# When holes turn a correction against itself

The surface field of an n-type Schottky contact is known, and the band bending $U$ is wanted. A sharp depletion layer gives a first value, $U_{\rm dep}$. Two thermal effects correct it. Electrons spread into the layer's edge, which moves charge outward and adds $T=kT\approx0.026$ eV to the bending at a given field. Holes gather at the metal, where they add much field but little bending, so they lower the answer:

$$U_{\rm next}=U_{\rm dep}+T\left(1-\frac{p_s(U)}{N}\right),\qquad p_s\propto e^{U/T}.$$

Here $N$ is the donor density and $p_s$ the surface hole density. Since $p_s$ depends on the unknown $U$, one inserts a trial value and repeats.

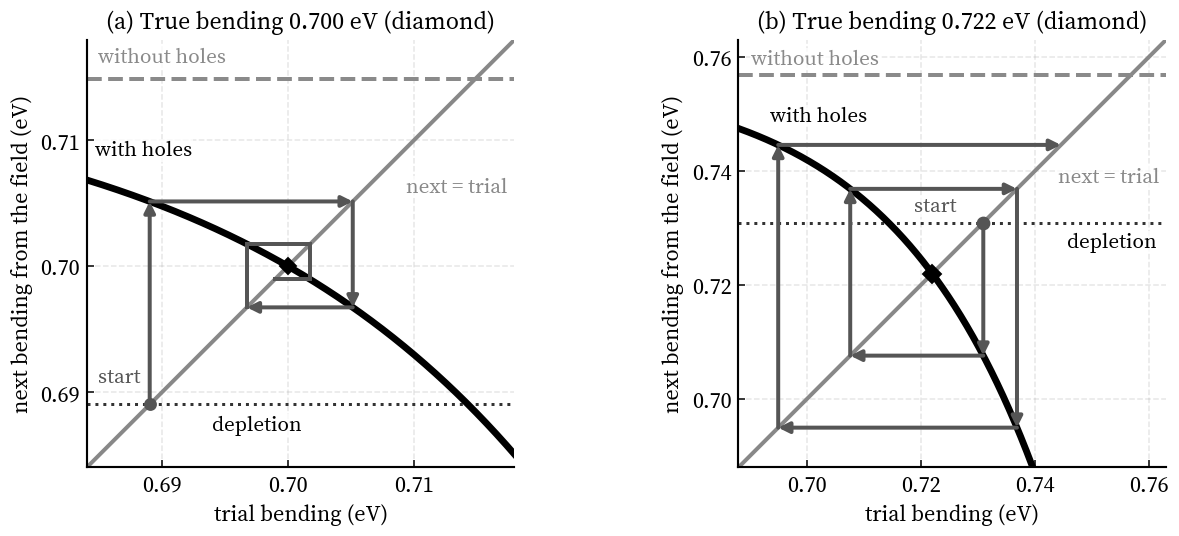

## Why the black curve bends down

Without holes the correction is simply $T$, hence the flat dashed line. With holes, differentiating the exponential brings down $1/T$, which cancels the prefactor:

$$\frac{dU_{\rm next}}{dU}=-\frac{p_s}{N}.$$

The steepness of the black curve is the hole density itself, in units of the doping. The negative sign makes each trial land on the other side of the solution, the diamond. Close to it, errors shrink if $p_s<N$ and grow if $p_s>N$.

## What the starting point already tells

At the diamond, trial and result agree, so its height above the dotted line is $T(1-p_s/N)$. In (a) this height is about 0.011 eV, giving $p_s/N\approx1-0.011/0.026\approx0.6$: the path winds inward. In (b) the diamond lies *below* the dotted line. The same sum now gives a ratio above 1, and the path winds outward, although the solution exists.

The border is where the black curve crosses the dotted line. Read the trial bending there in both panels: it is the same, because $p_s=N$ fixes it whatever the field. This model treats holes classically; quantum confinement at the surface would lower their density and shift the border.

So repetition closes in on the solution just when the depletion value starts too low.